Dear colleague,

A source made of identical, mutually incoherent spots on a square grid of normalised pitch $q$ makes the light on the mask coherent again at large separations. The mutual intensity has replicas of its central peak on a square lattice of wafer-scale period $\lambda/(q\,\mathrm{NA})$, and the Fourier transform of a single spot damps them. I derive this below, turn it into a fringe visibility that you can measure, and evaluate it for a micromirror-shaped source in an ArF immersion system.

\paragraph{Premises and coordinates.}
I use five premises, and they set the range of validity of the result.

First, the field is a scalar of one vacuum wavelength $\lambda$, with time factor $e^{-i\omega t}$. Angle brackets denote the average over the fluctuations of the source, and the intensity is $\langle|E|^2\rangle$.

Second, the illumination is of K\"ohler type: each source point sends a plane wave of uniform amplitude across the mask. The medium on the mask side has refractive index 1, and I write $\boldsymbol\alpha$ for the pair of transverse direction cosines of the wave.

Third, the projection lens has reduction ratio $R$ and obeys the sine condition. Its numerical aperture on the wafer side is $\mathrm{NA}=n_{\mathrm w}\sin\theta_{\max}$, where $n_{\mathrm w}$ is the index of the immersion liquid and $\theta_{\max}$ the largest ray angle in it. The rim of the pupil therefore corresponds to $|\boldsymbol\alpha|=\mathrm{NA}/R$, and the normalised source coordinate is $\boldsymbol\sigma=R\boldsymbol\alpha/\mathrm{NA}$. I label a mask point $\mathbf X$ by its wafer-scale position $\mathbf r=\mathbf X/R$, with the wafer axes oriented so that the image is upright. The phase of the plane wave at that point is
\begin{equation}
\frac{2\pi}{\lambda}\,\boldsymbol\alpha\cdot\mathbf X
=\frac{2\pi\,\mathrm{NA}}{\lambda}\,\boldsymbol\sigma\cdot\mathbf r .
\label{eq:phase}
\end{equation}
The reduction ratio has cancelled, and the index of the liquid is contained in $\mathrm{NA}$, so $\lambda$ remains the vacuum wavelength throughout.

Fourth, distinct source points are uncorrelated, whether they lie in different spots or in the same one. The amplitudes $a(\boldsymbol\sigma)$ of the plane waves then satisfy
\begin{equation}
\langle a(\boldsymbol\sigma)\,a^*(\boldsymbol\sigma')\rangle
=S(\boldsymbol\sigma)\,\delta(\boldsymbol\sigma-\boldsymbol\sigma'),
\label{eq:incoherent}
\end{equation}
where $S\ge0$ is the intensity distribution of the source.

Fifth, the source consists of $N$ spots of one shape $s$, centred on nodes of a square grid:
\begin{equation}
S(\boldsymbol\sigma)=I_0\sum_{j=1}^{N}w_j\,s(\boldsymbol\sigma-\boldsymbol\sigma_j),
\qquad
\boldsymbol\sigma_j=\boldsymbol\sigma_0+q\,(m_j,n_j).
\label{eq:source}
\end{equation}
Here $m_j$ and $n_j$ are integers and $\boldsymbol\sigma_0$ is the offset of the grid. The shape is non-negative and has unit integral, and the weights $w_j$ are positive and sum to 1. Spots of equal power have $w_j=1/N$. Your mirror settings choose the lit nodes and their weights, and I leave both arbitrary until the example.

\paragraph{From the source to the mutual intensity.}
By \eqref{eq:phase}, the field incident on the mask is
\begin{equation}
E(\mathbf r)=\int a(\boldsymbol\sigma)\,
e^{2\pi i\,\mathrm{NA}\,\boldsymbol\sigma\cdot\mathbf r/\lambda}\,d^2\sigma .
\label{eq:field}
\end{equation}
I define the mutual intensity as $\Gamma(\mathbf r_1,\mathbf r_2)=\langle E(\mathbf r_1)E^*(\mathbf r_2)\rangle$. Inserting \eqref{eq:field} gives a double integral over $\boldsymbol\sigma$ and $\boldsymbol\sigma'$, and the delta function in \eqref{eq:incoherent} removes one of the two integrations:
\begin{equation}
\Gamma(\mathbf r_1,\mathbf r_2)=\int S(\boldsymbol\sigma)\,
e^{2\pi i\,\boldsymbol\sigma\cdot\mathbf u}\,d^2\sigma,
\qquad
\mathbf u=\frac{\mathrm{NA}}{\lambda}\,(\mathbf r_1-\mathbf r_2).
\label{eq:vcz}
\end{equation}
This is the van Cittert--Zernike theorem in these coordinates. At $\mathbf u=0$ it gives the intensity $I_0$ at every mask point. The degree of coherence, which is $\Gamma$ divided by the geometric mean of the two intensities, is therefore $\mu(\mathbf u)=\Gamma/I_0$.

Now insert \eqref{eq:source} and substitute $\boldsymbol\sigma=\boldsymbol\sigma_j+\boldsymbol\tau$ in the $j$th term. The exponential splits into a factor that depends on the node and a factor that depends on $\boldsymbol\tau$. Because the spots have one shape, the integral over $\boldsymbol\tau$ is common to all terms, and
\begin{equation}
\mu(\mathbf u)=\tilde s(\mathbf u)\,A(\mathbf u),
\label{eq:product}
\end{equation}
with the spot factor and the array factor
\begin{equation}
\tilde s(\mathbf u)=\int s(\boldsymbol\tau)\,e^{2\pi i\,\boldsymbol\tau\cdot\mathbf u}\,d^2\tau,
\qquad
A(\mathbf u)=\sum_j w_j\,e^{2\pi i\,\boldsymbol\sigma_j\cdot\mathbf u}.
\label{eq:factors}
\end{equation}
Each is an average of unit phase factors with non-negative weights. Each thus equals 1 at the origin and, by the triangle inequality, has modulus at most 1. In particular $|\mu|\le|\tilde s|$: the transform of one spot is an envelope for the coherence of the whole source.

\paragraph{The revivals.}
Let $\mathbf G=(k,l)/q$ with integers $k$ and $l$. Then
\begin{equation}
\boldsymbol\sigma_j\cdot\mathbf G=\boldsymbol\sigma_0\cdot\mathbf G+m_jk+n_jl .
\end{equation}
The last two terms are integers and drop out of the exponential. Shifting $\mathbf u$ by $\mathbf G$ therefore multiplies every term of $A$ by the same phase factor, and \eqref{eq:product} becomes
\begin{equation}
\mu(\mathbf u+\mathbf G)=e^{2\pi i\,\boldsymbol\sigma_0\cdot\mathbf G}\;
\tilde s(\mathbf u+\mathbf G)\,A(\mathbf u).
\label{eq:replica}
\end{equation}
The pattern $A(\mathbf u)$ that surrounds the origin reappears around each $\mathbf G$, multiplied by the spot factor at the shifted argument. By the definition of $\mathbf u$, these replicas are centred on the wafer-scale separations
\begin{equation}
\mathbf r_1-\mathbf r_2=(k,l)\,L,
\qquad
L=\frac{\lambda}{q\,\mathrm{NA}},
\label{eq:period}
\end{equation}
and the period on the mask itself is $RL$. Setting $\mathbf u=0$ in \eqref{eq:replica} gives what I call the height of a revival,
\begin{equation}
|\mu(\mathbf G)|=|\tilde s(\mathbf G)| .
\label{eq:height}
\end{equation}
This is the result. The grid pitch fixes the positions, the spot shape fixes the heights, and the grid offset supplies a phase. Neither positions nor heights depend on which nodes you light or on their weights.

To find every separation at which the array factor reaches modulus 1, write $|A|^2$ as a double sum of cosines and use $\cos2x=1-2\sin^2x$ together with $\sum_jw_j=1$:
\begin{equation}
1-|A(\mathbf u)|^2=2\sum_{j,j'}w_jw_{j'}
\sin^2\!\big[\pi(\boldsymbol\sigma_j-\boldsymbol\sigma_{j'})\cdot\mathbf u\big].
\label{eq:deficit}
\end{equation}
No term is negative, so $|A|=1$ requires $(\boldsymbol\sigma_j-\boldsymbol\sigma_{j'})\cdot\mathbf u$ to be an integer for every pair of lit nodes. If the source contains a pair of nearest neighbours along $x$ and a pair along $y$, both $qu_x$ and $qu_y$ must be integers. For such a source, \eqref{eq:period} lists all the full revivals of $A$.

\paragraph{Damping by the spot.}
For a uniform square spot of side $b$, aligned with the grid, the integral in \eqref{eq:factors} separates into two factors of the form
\begin{equation}
\frac1b\int_{-b/2}^{b/2}e^{2\pi i\tau u}\,d\tau=\operatorname{sinc}(bu),
\qquad
\operatorname{sinc}x\equiv\frac{\sin\pi x}{\pi x}.
\end{equation}
With the linear fill factor $f=b/q$, the spot factor at a revival is
\begin{equation}
\tilde s(\mathbf G)=\operatorname{sinc}(kf)\,\operatorname{sinc}(lf).
\label{eq:square}
\end{equation}
It tends to 1 for point-like spots, $f\to0$. It vanishes at every $\mathbf G\ne0$ for $f=1$, when neighbouring spots join without a gap. For a Gaussian spot, $s=e^{-|\boldsymbol\tau|^2/2\eta^2}/(2\pi\eta^2)$, completing the square in the exponent gives instead
\begin{equation}
\tilde s(\mathbf G)=\exp\!\left[-2\pi^2\,\frac{\eta^2}{q^2}\,(k^2+l^2)\right].
\label{eq:gauss}
\end{equation}

For any spot shape, the heights measure the ripple of the source. Place a spot of unit power on every node of an infinite grid through the origin and expand the resulting periodic distribution in plane waves $e^{2\pi i\,\mathbf G\cdot\boldsymbol\sigma}$. These waves have the period of the grid, so the integrals of all the spots over one cell join into the integral of one spot over the plane. The coefficients are
\begin{equation}
c_{\mathbf G}=\frac1{q^2}\int_{\mathrm{cell}}\sum_{m,n}
s\big(\boldsymbol\sigma-q(m,n)\big)\,
e^{-2\pi i\,\mathbf G\cdot\boldsymbol\sigma}\,d^2\sigma
=\frac{\tilde s(-\mathbf G)}{q^2}.
\label{eq:ripple}
\end{equation}
Since $s$ is real, $|\tilde s(-\mathbf G)|=|\tilde s(\mathbf G)|$, and the height \eqref{eq:height} equals $|c_{\mathbf G}|/c_0$. By the uniqueness of Fourier series, all heights with $\mathbf G\ne0$ vanish precisely when the spots of a fully lit grid add up to a uniform distribution.

The damping rests on the incoherence within each spot, which is part of the fourth premise. To see this, suppose instead that the spots are mutually incoherent but that each is internally coherent, with a common amplitude profile $\psi(\boldsymbol\tau)$. Let $\phi(\mathbf r)$ be the integral \eqref{eq:field} with $\psi$ in place of $a$. Spot $j$ then contributes the field $\phi(\mathbf r)\,e^{2\pi i\,\mathrm{NA}\,\boldsymbol\sigma_j\cdot\mathbf r/\lambda}$ times a random coefficient of mean square $I_0w_j$. Cross terms between spots average to zero, leaving
\begin{equation}
\Gamma(\mathbf r_1,\mathbf r_2)=I_0\,\phi(\mathbf r_1)\,\phi^*(\mathbf r_2)\,A(\mathbf u).
\end{equation}
The intensity is now $I_0|\phi|^2$, and normalisation gives $|\mu|=|A|$ wherever both points are lit. Such spots would shape the illuminated field and leave the revivals at height 1. I keep the fourth premise in all that follows.

\paragraph{A dipole in closed form.}
Take $\boldsymbol\sigma_0=0$ and light two blocks of $M\times M$ square spots of equal power, with $M\ge3$ odd. The blocks are centred at $(\pm pq,0)$, where the integer $p$ exceeds $M/2$ so that they share no node. I measure separations in units of the period, $\mathbf t=q\mathbf u=(\mathbf r_1-\mathbf r_2)/L$. The sum over one row of a block is a geometric series,
\begin{equation}
D_M(t)=\frac1M\sum_{m=-(M-1)/2}^{(M-1)/2}e^{2\pi imt}
=\frac{\sin\pi Mt}{M\sin\pi t},
\end{equation}
which equals 1 and has zero slope at every integer $t$. The two block centres contribute the mean of $e^{\pm2\pi ipt_x}$, so that
\begin{equation}
\mu=\cos(2\pi pt_x)\,D_M(t_x)\,D_M(t_y)\,
\operatorname{sinc}(ft_x)\,\operatorname{sinc}(ft_y).
\label{eq:dipole}
\end{equation}
From the centre of any replica, the array factor first falls to zero at an offset $L/(4p)$ along $x$, through the cosine, and at an offset $L/M$ along $y$.

The spot factor also tilts the first replica on the $y$ axis. At that revival,
\begin{equation}
\left.\frac{d\mu}{dt_y}\right|_{t_y=1}=\cos\pi f-\operatorname{sinc}f .
\label{eq:tilt}
\end{equation}
This is negative for $0<f<1$, because $x\cos x-\sin x$ starts from zero and has the derivative $-x\sin x<0$ on $0<x<\pi$. As $\mu$ is positive there, its local maximum lies at a separation below $L$.

For $f=1$ the sines cancel in $D_M(t)\operatorname{sinc}t=\operatorname{sinc}(Mt)$, the transform of one uniform pole of width $Mq$. On the $y$ axis this gap-free source obeys
\begin{equation}
|\mu|\le\frac1{\pi Mt_y}\le\frac1{\pi(M-1)}
\qquad\text{for }t_y\ge1-\frac1M ,
\label{eq:bound}
\end{equation}
a range that includes the whole central lobe of the first replica.

\paragraph{What you can measure.}
Open two equal, point-like pinholes at $\mathbf r_1$ and $\mathbf r_2$ in a thin opaque mask. I take the field at the normalised pupil point $\boldsymbol\rho$, with $|\boldsymbol\rho|\le1$, to be the Fourier transform of the transmitted field. It is then proportional to the sum of $E(\mathbf r_1)e^{-2\pi i\,\mathrm{NA}\,\boldsymbol\rho\cdot\mathbf r_1/\lambda}$ and the same expression for $\mathbf r_2$. Averaging its squared modulus gives
\begin{equation}
I_{\mathrm{pupil}}(\boldsymbol\rho)\propto
1+|\mu|\cos\!\big(2\pi\,\boldsymbol\rho\cdot\mathbf u-\arg\mu\big).
\label{eq:fringes}
\end{equation}
The visibility $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ of these fringes is $|\mu|$, and their period in $\boldsymbol\rho$ is $1/|\mathbf u|$. At the first revival along an axis the period equals $q$. The fringe patterns of the individual spots are then displaced from one another by whole periods and add in register.

For the in-focus image I assume an aberration-free, uniformly transmitting circular pupil. The inverse transform over the unit disc, normalised to 1 at its centre, gives the amplitude at a distance $r$ from the image of one pinhole:
\begin{equation}
h=2\int_0^1J_0(v\rho)\,\rho\,d\rho=\frac{2J_1(v)}{v},
\qquad v=\frac{2\pi\,\mathrm{NA}\,r}{\lambda},
\end{equation}
where $J_0$ and $J_1$ are Bessel functions. The image field at $\mathbf r_1$ is proportional to $E(\mathbf r_1)+hE(\mathbf r_2)$, with $h$ taken at $r=|\mathbf r_1-\mathbf r_2|$. Relative to the peak of a single pinhole, the intensity there is
\begin{equation}
1+h^2+2h\operatorname{Re}\mu .
\label{eq:image}
\end{equation}
The revival thus enters the image multiplied by the tail of the point-spread amplitude, which at $r=L$ is evaluated at $v=2\pi/q$.

\paragraph{Numerical illustration.}
Take ArF immersion with $\lambda=193$~nm and $\mathrm{NA}=1.35$, and a micromirror-shaped source of pitch $q=0.02$. I assume a reduction ratio $R=4$ and a model dipole with $M=11$, $p=40$ and square spots of side $b=0.01$; the heights and widths below belong to this model. It has 242 spots, poles centred at $\sigma_x=\pm0.80$ and a fill factor $f=0.50$.

Equation \eqref{eq:period} gives $L=7148$~nm at wafer scale, or 28593~nm on the mask. With $\boldsymbol\sigma_0=0$ the phase factor in \eqref{eq:replica} is 1, and \eqref{eq:square} gives the degree of coherence at the revivals:
\begin{center}
\begin{tabular}{ccc}
\hline
$(k,l)$ & wafer-scale separation (nm) & $\mu$ \\
\hline
$(1,0)$, $(0,1)$ & 7148 & $0.637$ \\
$(1,1)$ & 10109 & $0.405$ \\
$(2,0)$, $(0,2)$ & 14296 & $0$ \\
$(3,0)$, $(0,3)$ & 21444 & $-0.212$ \\
\hline
\end{tabular}
\end{center}
The second revival along each axis falls on a zero of the spot factor, and the third returns with reversed sign. Around each revival the array factor first vanishes at offsets of 44.7~nm along $x$ and 650~nm along $y$. Maximising \eqref{eq:dipole} numerically along the $y$ axis puts the top of the first replica 18~nm short of $L$.

A pinhole pair separated by $L$ along $y$ shows you 100 fringes across the pupil diameter, with visibility 0.637. In the scalar in-focus image \eqref{eq:image}, the interference term of the same pair lowers the intensity at the centre of either pinhole by 0.026\,\% of the single-pinhole peak. If you keep the same nodes lit and widen the spots to $b=q$, the pupil visibility at $L$ drops from 0.637 to zero, and by \eqref{eq:bound} it stays at or below 0.0318 across the whole central lobe of the former replica.

Widening the spots in \eqref{eq:dipole} removes the revival, as the plot of $\mu$ along the $y$ axis shows for this dipole, with $M=11$ and $q=0.02$ held fixed. For $b=q/2$ the central peak returns near $L=7148$~nm, and at $L$ the curve touches its envelope, the spot factor, at the height 0.637. For $b=q$ the central peak is almost the same, but only decaying side lobes follow it, with a zero at $L$.

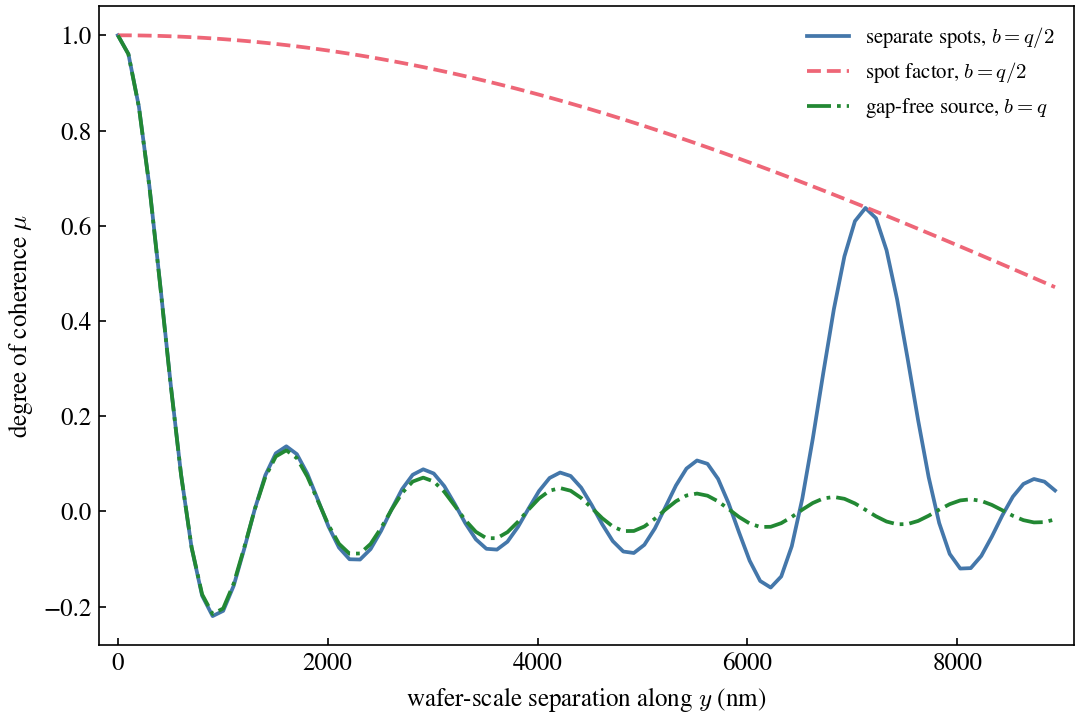

